\section*{Firsov stopping: scales, limits and crossovers}

\textbf{Student.} Two atoms pass at impact parameter $b$, and Firsov's momentum exchange gives the electronic loss
\begin{equation}
T(b)=\frac{T_0}{(1+b/b_0)^5}.
\end{equation}
How much of the stopping cross section can I get before doing an integral?

\textbf{Lecturer.} Everything but a number. Define $S_e$ as the loss integrated over the impact plane, so that $-dE/dx=nS_e$ for $n$ atoms per volume. The path is straight, the speed $v$ is constant during the collision, and $b$ runs from zero to infinity. With $x=b/b_0$,
\begin{equation}
S_e=\int_0^\infty 2\pi b\,T(b)\,db
=2\pi b_0^2T_0\int_0^\infty\frac{x\,dx}{(1+x)^5}.
\end{equation}
The prefactor has the dimension energy times area. The remaining integral is a pure number.

\textbf{Student.} And that number?

\textbf{Lecturer.} Write $x=(1+x)-1$. Then
\begin{equation}
\int_0^\infty\left[\frac{1}{(1+x)^4}-\frac{1}{(1+x)^5}\right]dx
=\frac13-\frac14=\frac1{12},
\qquad S_e=\frac{\pi}{6}\,b_0^2T_0 .
\end{equation}

\subsection*{Dimensional analysis}

\textbf{Student.} Now the dependence on $v$. From $\hbar$, $a_0$ and $v$ I can build the energy $\hbar v/a_0$. But the electron mass $m_e$ is also available, so any function of $m_ea_0v/\hbar$ could multiply it. Dimensions alone do not make the loss linear in $v$.

\textbf{Lecturer.} Correct; the mechanism has to supply that step. Treat the electrons of both atoms as one Thomas--Fermi cloud with $Z=Z_1+Z_2$. Its length scale is $L\sim a_0Z^{-1/3}$, its density $\rho\sim Z/L^3\sim Z^2/a_0^3$, and its electron speed $u\sim\hbar\rho^{1/3}/m_e$. Take $v\ll u$, so that the flux between the atoms is $\rho u$. Each exchanged electron transfers a momentum of order $m_ev$. Force is momentum per electron times flux times area $L^2$, and work is force times path $L$:
\begin{equation}
T_0\sim (m_ev)(\rho u)L^3\sim\hbar v\,\rho^{4/3}L^3
\sim Z^{5/3}\,\frac{\hbar v}{a_0}.
\end{equation}
The electron mass cancels, and with it the undetermined function.

\textbf{Student.} So two pure numbers remain.

\textbf{Lecturer.} Call them $\kappa$ and $\lambda$:
\begin{equation}
T_0=\kappa Z^{5/3}\frac{\hbar v}{a_0},\qquad
b_0=\frac{a_0}{\lambda Z^{1/3}},\qquad
S_F=\frac{\pi\kappa}{6\lambda^2}\,\hbar a_0\,v\,(Z_1+Z_2).
\end{equation}
I write $S_F$ for this straight-path result. The powers of $Z$ combine as $5/3-2/3=1$. For numbers we shall use the assumed values $\kappa=$ 0.35 and $\lambda=$ 0.16. The cross section is linear in $\kappa$ and varies as $\lambda^{-2}$, so neither coefficient introduces a crossover into $S_F$.

\subsection*{Near and distant collisions}

\textbf{Student.} Is the loss concentrated in head-on collisions, where $T$ is largest?

\textbf{Lecturer.} First expand $T$ on both sides:
\begin{equation}
\frac{T}{T_0}=
\begin{cases}
1-5x+15x^2+\cdots, & x\ll1,\\
x^{-5}(1-5/x+\cdots), & x\gg1.
\end{cases}
\end{equation}
The leading forms cross at $x=1$, where the actual loss is $T_0/32$. The contribution to $S_e$ carries the ring weight $x$, however. The derivative of $x/(1+x)^5$ is $(1-4x)/(1+x)^6$, so the weighted loss peaks at $x=1/4$.

\textbf{Student.} A peak does not tell me where half of the total lies.

\textbf{Lecturer.} Integrate from $x$ outward and divide by the total:
\begin{equation}
\Phi(x)=12\int_x^\infty\frac{t\,dt}{(1+t)^5}
=\frac{1+4x}{(1+x)^4}.
\end{equation}
Its limits are
\begin{equation}
\Phi(x)=
\begin{cases}
1-6x^2+20x^3+\cdots, & x\ll1,\\
4x^{-3}\left[1-15/(4x)+\cdots\right], & x\gg1.
\end{cases}
\end{equation}
Half of the cross section lies outside the radius given by $\Phi(x_h)=1/2$, with root $x_h=$ 0.628. The missing linear term at small $x$ comes from the vanishing ring area near the axis.

\subsection*{Atomic numbers and projectile mass}

\textbf{Student.} If $Z_1\ll Z_2$, what correction does the lighter atom make?

\textbf{Lecturer.} Put $q=Z_1/Z_2$. At fixed $v$ the two factors expand as
\begin{align}
T_0&\propto Z_2^{5/3}\left(1+\tfrac53q+\tfrac59q^2+\cdots\right),\\
b_0^2&\propto Z_2^{-2/3}\left(1-\tfrac23q+\tfrac59q^2+\cdots\right).
\end{align}
In the product, the linear terms leave $q$ and the quadratic terms give $5/9-10/9+5/9=0$. This agrees with the closed result $S_F\propto Z_2(1+q)$. A stronger loss at the centre competes with a smaller loss radius.

\textbf{Student.} And for $Z_1\gg Z_2$?

\textbf{Lecturer.} Exchange the labels: $S_F\propto Z_1(1+Z_2/Z_1)$. The logarithmic slope
\begin{equation}
\frac{\partial\ln S_F}{\partial\ln Z_1}=\frac{Z_1}{Z_1+Z_2}
\end{equation}
runs from 0 to 1 and equals $1/2$ at $Z_1=Z_2$. That is the crossover. Mass enters differently. At fixed nonrelativistic energy $v=\sqrt{2E/m_1}$, hence $S_F\propto E^{1/2}m_1^{-1/2}$ with no crossover in either variable.

\subsection*{Low energy: the path cannot reach the centre}

\textbf{Student.} I object to the straight path at low energy. Repulsion keeps the nuclei apart, so the largest losses should disappear.

\textbf{Lecturer.} Let us build that objection into a model. Replace $b$ in $T$ by the distance of closest approach $r$, keep the incident speed in $T_0$, and choose the repulsion $V(r)=A/r^2$. For a target atom of mass $m_2$ at rest, the relative energy is $E_r=Em_2/(m_1+m_2)$. Energy and angular momentum conservation for this elastic trajectory give, at the turning point,
\begin{equation}
E_r=\frac{A}{r^2}+E_r\frac{b^2}{r^2}
\quad\Longrightarrow\quad
r^2=b^2+d^2,\qquad d^2=\frac{A}{E_r}.
\end{equation}
Therefore $b\,db=r\,dr$, and the integral now starts at $r=d$:
\begin{equation}
S_e=S_F\,\Phi(\xi),\qquad
\xi=\frac d{b_0}=\sqrt{\frac{E_c}{E}},\qquad
E_c=\frac{A}{b_0^2}\left(1+\frac{m_1}{m_2}\right).
\end{equation}

\textbf{Student.} So the function for distant collisions also controls low energy?

\textbf{Lecturer.} Yes, and its two expansions give
\begin{equation}
\frac{S_e}{S_F}=
\begin{cases}
1-6E_c/E+20(E_c/E)^{3/2}+\cdots, & E\gg E_c,\\
4(E/E_c)^{3/2}\left[1-\frac{15}{4}(E/E_c)^{1/2}+\cdots\right], & E\ll E_c.
\end{cases}
\end{equation}
Since $S_F\propto E^{1/2}$, the cross section rises as $E^2$ at low energy and as $E^{1/2}$ at high energy. Its local power is
\begin{equation}
\frac{d\ln S_e}{d\ln E}=\frac12+\frac{6\xi^2}{(1+4\xi)(1+\xi)}.
\end{equation}

\textbf{Student.} Where is the crossover? I can define it in several ways.

\textbf{Lecturer.} State the criterion. The leading forms are equal at $E=4^{-2/3}E_c$. The power is midway, at $5/4$, when $4\xi^2-5\xi-1=0$, so $\xi=(5+\sqrt{41})/8$ and $E=$ 0.492 $E_c$. Half of the straight-path value is reached at $\xi=x_h$, or $E=$ 2.54 $E_c$. The mass factor in $E_c$ has its own limits at fixed $A$: it tends to 1 for $m_1\ll m_2$, with correction $m_1/m_2$, and to $m_1/m_2$ for $m_1\gg m_2$, with relative correction $m_2/m_1$. These leading forms cross at equal masses.

\textbf{Student.} There is another problem. $T_0/E$ grows as $v^{-1}$ when $v$ falls. Could one collision remove more electronic energy than the ion has?

\textbf{Lecturer.} On the straight path it would. Set $\eta=T_0/v$, which is independent of speed. Then $T_0=E$ at $E_*=2\eta^2/m_1$. With repulsion, the largest loss occurs at $b=0$, and its share of the energy is
\begin{equation}
\frac{T_{\max}}{E}
=\sqrt{\frac{E_*}{E_c}}\;\frac{\xi}{(1+\xi)^5}
\leq\sqrt{\frac{E_*}{E_c}}\;\frac14\left(\frac45\right)^5.
\end{equation}
The maximum is at $\xi=1/4$, hence at $E=16E_c$. The repulsion thus removes the low-energy divergence of this ratio.

\subsection*{Density: how far out may one integrate?}

\textbf{Student.} In a solid, an impact parameter extending to infinity passes other atoms. Are their losses counted repeatedly?

\textbf{Lecturer.} Test the sensitivity by stopping the $b$ integral at the radius $R$ of a sphere with the volume per atom:
\begin{equation}
R=\left(\frac{3}{4\pi n}\right)^{1/3},\qquad X=\frac R{b_0}.
\end{equation}
Consider the straight path first. The retained part is $1-\Phi(X)$:
\begin{equation}
1-\Phi(X)=
\begin{cases}
1-4X^{-3}+15X^{-4}+\cdots, & X\gg1,\\
6X^2-20X^3+\cdots, & X\ll1.
\end{cases}
\end{equation}
Because $X^{-3}=4\pi nb_0^3/3$, the first dilute correction is $-16\pi nb_0^3/3$. In the dense limit $nS_e\propto n^{1/3}$ instead of $n$. Half of the straight-path loss is retained at $X=x_h$, which defines the crossover density
\begin{equation}
n_h=\frac{3}{4\pi b_0^3x_h^3}.
\end{equation}

\textbf{Student.} Now combine this limit with repulsion. Does the $E^2$ law survive?

\textbf{Lecturer.} The limits $0<b<R$ become $d<r<\sqrt{d^2+R^2}$, so
\begin{equation}
\frac{S_e}{S_F}=\Phi(\xi)-\Phi\!\left(\sqrt{\xi^2+X^2}\right).
\end{equation}
If $\xi\gg1$ and $\xi\gg X$, the loss is nearly constant across the disc and the ratio tends to $6X^2/\xi^5$. The cross section then varies as $E^{1/2}E^{5/2}=E^3$. The $E^2$ law needs the window $1\ll\xi\ll X$. Equating $4/\xi^3$ and $6X^2/\xi^5$ puts the change of power at $\xi=X\sqrt{3/2}$, or $E=2E_c/(3X^2)$. Taking $R\to\infty$ before $E\to0$ gives a different power from the reverse order.

\subsection*{Gallium at 150 keV in a gallium arsenide model}

\textbf{Student.} Put the implant into these formulas: $E=$ 150 keV.

\textbf{Lecturer.} The projectile is gallium-69, with $Z_1=$ 31 and mass 68.93 amu. The target has equal numbers of Ga and As atoms, with atomic numbers 31 and 33 and masses 69.72 and 74.92 amu. We assume a total atomic density of 4.4 × 10²² cm$^{-3}$ and $A=$ 600 eV\,\AA$^2$ for both pairs. We also assume that losses to the two species add. The results belong to this model.

\begin{center}
\begin{tabular}{lcc}
Quantity & Ga target atom & As target atom\\
\hline
$b_0$ (\AA) & 0.836 & 0.827\\
$T_0$ (keV) & 2.74 & 2.89\\
$S_F$ (keV\,\AA$^2$) & 1.00 & 1.03\\
$E_c$ (keV) & 1.71 & 1.69\\
$\xi$ & 0.107 & 0.106\\
$\Phi(\xi)$ & 0.951 & 0.952\\
$X$ & 2.10 & 2.13
\end{tabular}
\end{center}

\textbf{Student.} May I replace the compound by one average atom?

\textbf{Lecturer.} For $S_F$, yes: it is linear in $Z_2$, so the mean over the two species equals the value at the mean $Z_2$. The factor $\Phi(\xi)$ also depends on $Z_2$ and $m_2$, so we sum the species after including it. The straight-path stopping power is 448 eV/nm. Repulsion reduces it to 426 eV/nm, and adding the outer limit gives 381 eV/nm.

The stopping power $-dE/dx$ of gallium in the gallium arsenide model is plotted against the ion energy $E$, with $\kappa=$ 0.35, $\lambda=$ 0.16, $A=$ 600 eV\,\AA$^2$ and a total atomic density of 4.4 × 10²² cm$^{-3}$ held fixed. The straight path gives a straight line on the logarithmic axes; repulsion bends the curve below it towards low energy, and the outer limit lowers the result further over the whole range. The vertical line at 4.27 keV marks where repulsion alone halves the straight-path cross section for As.

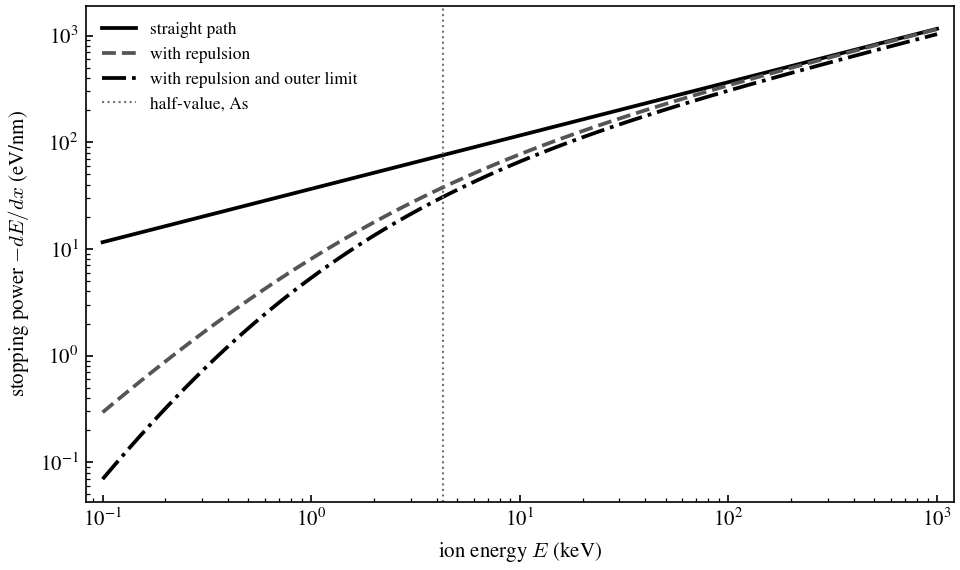

\textbf{Student.} How much of that repulsion correction does the first term describe?

\textbf{Lecturer.} For As, the first term predicts a reduction by the fraction 0.0674; the closed form gives 0.0483. The local energy power, before the outer limit is applied, is 0.543. The half-value crossover lies at 4.27 keV, below the implant energy.

\textbf{Student.} And the outer limit?

\textbf{Lecturer.} On the straight path for As, the discarded fraction is $\Phi(X)=$ 0.0996, while the first dilute term gives 0.417. The next term is larger in magnitude than the first because $X<15/4$, so here we use the closed form. The crossover density is 1.71 × 10²⁴ cm$^{-3}$, above the assumed density. The change towards $E^3$ is at 249 eV, and the value of $X$ leaves no wide interval for $1\ll\xi\ll X$.

\textbf{Student.} Then check the two speed premises.

\textbf{Lecturer.} With unit coefficient in the scaling estimate, $u=Z^{2/3}\hbar/(m_ea_0)$ gives $v/u=$ 0.0185 for the As pair. The straight-path energy at which $T_0=E$ is 55.6 eV. With repulsion, the electronic loss in one As collision stays below the fraction 0.0149 of the incident energy at every $E$, less than $1/20$. Within the model, electronic loss therefore changes the speed little in a single collision, and at this implant energy the result remains on the $E^{1/2}$ side of the repulsion crossover.